# Terminal bond line of a yield-stress grease

**Result to derive.** A disc of paste of radius $R$ and yield stress $\tau_y$, pressed between parallel faces under a mean excess pressure $P$, thins towards the gap
$$h_y=\frac{2\tau_yR}{3P}.$$
I first find the gap at which thinning becomes impossible. I then show that a Bingham paste approaches this gap, and work out how fast.

## Premises and signs

1. The faces are rigid, parallel and circular, with radius $R$ and gap $h\ll R$. The paste fills the gap out to $r=R$, and any excess leaves freely at the rim.
2. The flow is slow and axisymmetric. I drop inertia, weight and surface tension.
3. I drop the normal stresses beyond the pressure, so $\sigma_{rr}=\sigma_{\theta\theta}=\sigma_{zz}=-p$, with tension counted positive. I keep the shear stress $\tau=\sigma_{rz}$.
4. The paste is a continuum that sticks to both faces. It does not shear where $|\tau|\le\tau_y$. Where it shears, $|\tau|>\tau_y$ and $\tau$ has the sign of $\partial u/\partial z$, with $u$ the radial velocity. Filler particles do not jam or bridge the gap.
5. Pressure is measured from ambient, so $p(R)=0$. The constant clamping force is $F>0$, and $P=F/(\pi R^2)$.

I measure $z$ from the midplane, so the faces lie at $z=\pm h/2$.

## Step 1: pressure gradient and wall drag

The radial force balance in cylindrical coordinates is
$$\frac{\partial\sigma_{rr}}{\partial r}+\frac{\sigma_{rr}-\sigma_{\theta\theta}}{r}+\frac{\partial\tau}{\partial z}=0 .$$
By premise 3 the middle term vanishes. The axial balance, at leading order in $h/R$, makes $p$ independent of $z$. Hence
$$\frac{dp}{dr}=\frac{\partial\tau}{\partial z}.$$
I integrate across the gap and define the mean wall drag
$$T(r)=\tfrac12\left[\tau(r,-h/2)-\tau(r,h/2)\right].$$
This gives
$$\frac{dp}{dr}=-\frac{2T}{h}. \tag{1}$$
For outward flow, $u$ falls from the midplane to the upper face, so $\tau(h/2)<0$ and $T>0$. The pressure then falls towards the rim.

## Step 2: the load in terms of the drag

The paste carries the force
$$F=\int_0^R 2\pi r\,p\,dr=\left[\pi r^2p\right]_0^R-\pi\int_0^R r^2\frac{dp}{dr}\,dr .$$
The bracket vanishes at the centre because $r=0$ and at the rim because $p(R)=0$. With (1),
$$F=\frac{2\pi}{h}\int_0^R r^2\,T(r)\,dr. \tag{2}$$
This holds at rest and in slow motion, since I have not yet used a flow law. The weight $r^2$ shows that drag near the rim supports more load than the same drag near the centre: it raises the pressure over the whole area inside it.

## Step 3: what a paste at rest can carry

At rest, both wall stresses have magnitude at most $\tau_y$, so $T\le\tau_y$. Equation (2) then gives
$$F\le F_y(h)=\frac{2\pi\tau_y}{h}\int_0^R r^2dr=\frac{2\pi\tau_yR^3}{3h}. \tag{3}$$
Dividing by $\pi R^2$ gives $P\le 2\tau_yR/(3h)$, which is the same as $h\le h_y$. **A paste thicker than $h_y$ cannot be at rest under this load.**

Conversely, for any $h\le h_y$ there is an admissible state of rest. I take the uniform drag $T=\tau_yh/h_y$, which does not exceed $\tau_y$, with $\tau=-2Tz/h$ across the gap. Its load by (2) is
$$\frac{2\pi R^3}{3h}\,\frac{\tau_yh}{h_y}=\frac{2\pi\tau_yR^3}{3h_y}=F .$$

## Step 4: which way the gap moves

Let $V=-dh/dt$ be the closing speed. The paste keeps its volume, so conservation inside radius $r$ gives
$$2\pi r\,q=\pi r^2V,\qquad q=\int_{-h/2}^{h/2}u\,dz=\frac{rV}{2}. \tag{4}$$
I take the motion symmetric about the midplane, so $\tau=-2Tz/h$ and the largest shear stress sits at the faces.

- Suppose $V>0$. Then $q>0$ at every $r>0$. If $|T|\le\tau_y$, no layer shears, and sticking to the faces makes $u=0$ and $q=0$, a contradiction. If $T<-\tau_y$, the flow is inward and $q<0$, again a contradiction. So $T>\tau_y$ at every $r>0$, and (2) gives $F>F_y(h)$, that is, $h>h_y$.
- Suppose $V<0$. The same argument with signs reversed gives $T<-\tau_y$ and hence $F<0$, which contradicts the compressive load.

Together with step 3, this settles both cases. For $h>h_y$ the paste can neither rest nor thicken, so it thins. For $h\le h_y$ it can neither thin nor thicken, so it rests. The threshold is therefore
$$\boxed{h_y=\frac{2\tau_yR}{3P}=\frac{2\pi\tau_yR^3}{3F}} \tag{5}$$

At $h=h_y$ the bound (3) holds with equality. Since $T\le\tau_y$, and taking $T$ continuous, this requires $T=\tau_y$ at every $r>0$. Integrating (1) inward from the rim gives
$$p(r)=\frac{2\tau_y}{h_y}(R-r)=3P\left(1-\frac rR\right).$$
The limiting pressure profile is a cone whose peak is three times the mean pressure. This is where the factor $1/3$ in (5) comes from.

## Step 5: approach to the threshold for a Bingham paste

The argument so far fixes the direction of motion. To show that the gap tends to $h_y$, and does not stall above it, I add a flow law. In sheared layers let
$$|\tau|=\tau_y+\eta\left|\frac{\partial u}{\partial z}\right|,$$
with constant plastic viscosity $\eta$.

Put $G=-dp/dr=2T/h$. In the upper half of the gap, shear begins at $z_p=\tau_y/G$, and beyond it
$$\frac{\partial u}{\partial z}=-\frac{Gz-\tau_y}{\eta}.$$
The layer inside $|z|<z_p$ does not shear at this order. Its slow radial stretching belongs to the normal stresses dropped in premise 3.

Integrating the flux by parts, with $u(h/2)=0$,
$$q=-2\int_0^{h/2}z\frac{\partial u}{\partial z}dz=\frac2\eta\int_{z_p}^{h/2}(Gz^2-\tau_yz)\,dz .$$
The last integral is
$$\frac{G}{3}\left(\frac{h^3}{8}-z_p^3\right)-\frac{\tau_y}{2}\left(\frac{h^2}{4}-z_p^2\right).$$
With $x=T/\tau_y$, I have $G=2x\tau_y/h$ and $z_p=h/(2x)$. Collecting terms,
$$q=\frac{\tau_yh^2}{12\eta}\,g(x),\qquad g(x)=2x-3+\frac1{x^2}=\frac{(x-1)^2(2x+1)}{x^2}. \tag{6}$$
For $x>1$, $g$ is positive and $g'=2-2/x^3$ is positive too.

Let $X$ be the value of $x$ at the rim. Equations (4) and (6) give
$$V=\frac{\tau_yh^2}{6\eta R}\,g(X),\qquad \frac rR=\frac{g(x)}{g(X)}. \tag{7}$$
At the centre $x=1$. Now define $H=h/h_y$. Equations (2) and (5) give
$$H=\frac{3}{R^3}\int_0^R r^2x\,dr .$$
Integrating by parts and inserting (7),
$$H(X)=X-\frac{J(X)}{g(X)^3},\qquad J(X)=\int_1^X g(x)^3dx. \tag{8}$$

I need each $H>1$ to have one $X>1$. Differentiating (8), with $J'=g^3$,
$$H'(X)=\frac{3g'(X)J(X)}{g(X)^4}>0 .$$
Since $g$ increases, $0<J/g^3<X-1$, so $H\to1$ as $X\to1$. Since $g''=6/x^4>0$, the curve lies below its chord from $x=1$ to $x=X$. Hence $J\le g(X)^3(X-1)/4$ and $H\ge(3X+1)/4$, which grows without bound. The correspondence is therefore one to one, and $V$ is a positive continuous function of $h$ for $h>h_y$.

The gap decreases and is bounded below by $h_y$, so it has a limit. A limit above $h_y$ would leave a positive closing speed there, and the gap would pass through it. Hence $h\to h_y$.

## Step 6: how long thinning takes

From (7), and with (5) used to eliminate $h_y$ from the time scale,
$$\frac{dH}{dt}=-\frac{H^2g(X)}{t_0},\qquad t_0=\frac{6\eta R}{\tau_yh_y}=\frac{9\eta P}{\tau_y^2}. \tag{9}$$
The time to thin from rim value $X_0$ to $X_1<X_0$ is
$$t=t_0\int_{X_1}^{X_0}\frac{H'(X)}{H(X)^2g(X)}\,dX. \tag{10}$$

Near the threshold I set $X=1+\varepsilon$. To leading order $g=3\varepsilon^2$ and $J=27\varepsilon^7/7$, so (8) gives
$$\delta=H-1=\varepsilon-\frac{\varepsilon}{7}=\frac{6\varepsilon}{7}.$$
Equation (9) becomes
$$\frac{d\delta}{dt}=-\frac{49}{12}\frac{\delta^2}{t_0},\qquad \delta\simeq\frac{12\,t_0}{49\,t}\quad\text{at late times.}$$
The integral of $d\delta/\delta^2$ diverges at $\delta=0$, so this paste does not reach $h_y$ in finite time. For the Bingham law, "stops thinning" means the limit of a slow algebraic approach. A larger clamping pressure lowers $h_y$ but lengthens $t_0$ in proportion.

## Step 7: does the paste reach the rim?

Premise 1 assumes a filled gap. Suppose instead that I start with a central cylindrical dab of volume $\Omega$ and radius $a=\sqrt{\Omega/(\pi h)}<R$, with $a\gg h$ and zero excess pressure at its edge. Steps 1 to 4 apply with $R$ replaced by the current $a$. The threshold force is
$$F_y=\frac{2\pi\tau_ya^3}{3h}=\frac{2\tau_y\Omega^{3/2}}{3\sqrt\pi}\,h^{-5/2},$$
which rises as the dab thins. If the dab stays inside the rim, its limiting gap is
$$h_d=\left(\frac{2\tau_y\Omega^{3/2}}{3\sqrt\pi\,F}\right)^{2/5}.$$
The dab would reach the rim at the gap $\Omega/(\pi R^2)$. It is still moving there if this gap exceeds $h_y$. The condition for (5) to set the final bond line is therefore
$$\Omega>\pi R^2h_y .$$
At equality $h_d=h_y$, so the two results join.

## Step 8: thermal resistance

For uniform steady heat flow across the gap, with paste conductivity $\kappa$ and no boundary resistance at the faces, the limiting resistance is
$$R_{\rm th}=\frac{h_y}{\kappa\pi R^2}=\frac{2\tau_yR}{3\kappa F}=\frac{2\tau_y}{3\pi\kappa PR}. \tag{11}$$
At fixed force, $R_{\rm th}$ grows in proportion to $R$: the bond line grows as $R^3$, while the area grows as $R^2$. At fixed mean pressure, it falls as $1/R$.

## Numerical illustration: zinc oxide paste under a small power transistor

I treat the transistor base as a disc of radius 6 mm, clamped with 20 N and passing 10 W. The paste is a model zinc oxide grease with an assumed yield stress of 200 Pa, an assumed plastic viscosity of 20 Pa s and an assumed conductivity of 0.8 W/(m K). It starts as a filled layer 50 µm thick. The results below belong to this model.

The mean pressure is $P=F/(\pi R^2)=$ 177 kPa. Equation (5) gives the terminal bond line

$h_y=$ **4.52 µm**.

The ratio $h_y/R$ is 7.54 × 10⁻⁴, and the limiting pressure at the centre is 531 kPa. The volume needed to fill the limiting gap is 0.512 mm³. The starting layer holds 5.65 mm³, so the filling condition of step 7 is met.

How does the final gap depend on the amount of paste applied? The plot shows it for a central dab of volume $\Omega$ under three clamping forces, with the radius held at 6 mm and the yield stress at 200 Pa. Each curve rises as $h_d\propto\Omega^{3/5}$ while the dab stops inside the rim, then stays level at $h_y$; a larger force lowers this level and brings the bend to a smaller volume.

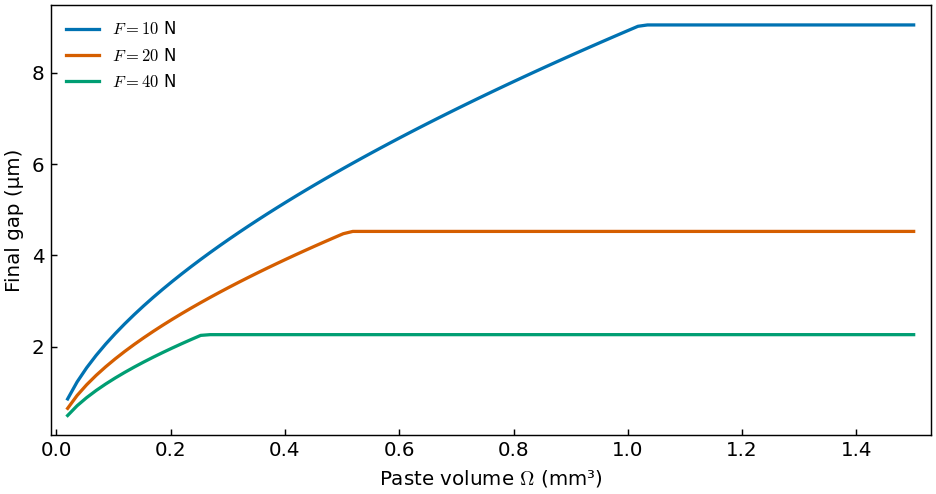

The time scale in (9) is $t_0=$ 796 s. Solving (8) for the rim values and integrating (10) gives these times from the start:

| Gap reached | Time (s) |
|---|---|
| $2h_y$ | 75.8 |
| $(1+\delta)h_y$ with $\delta=$ 0.1 | 1600 |

At the terminal bond line, (11) gives $R_{\rm th}=$ 0.0500 K/W and a temperature drop of 0.500 K across the paste. With the same heat flow, the starting layer would have a drop of 5.53 K.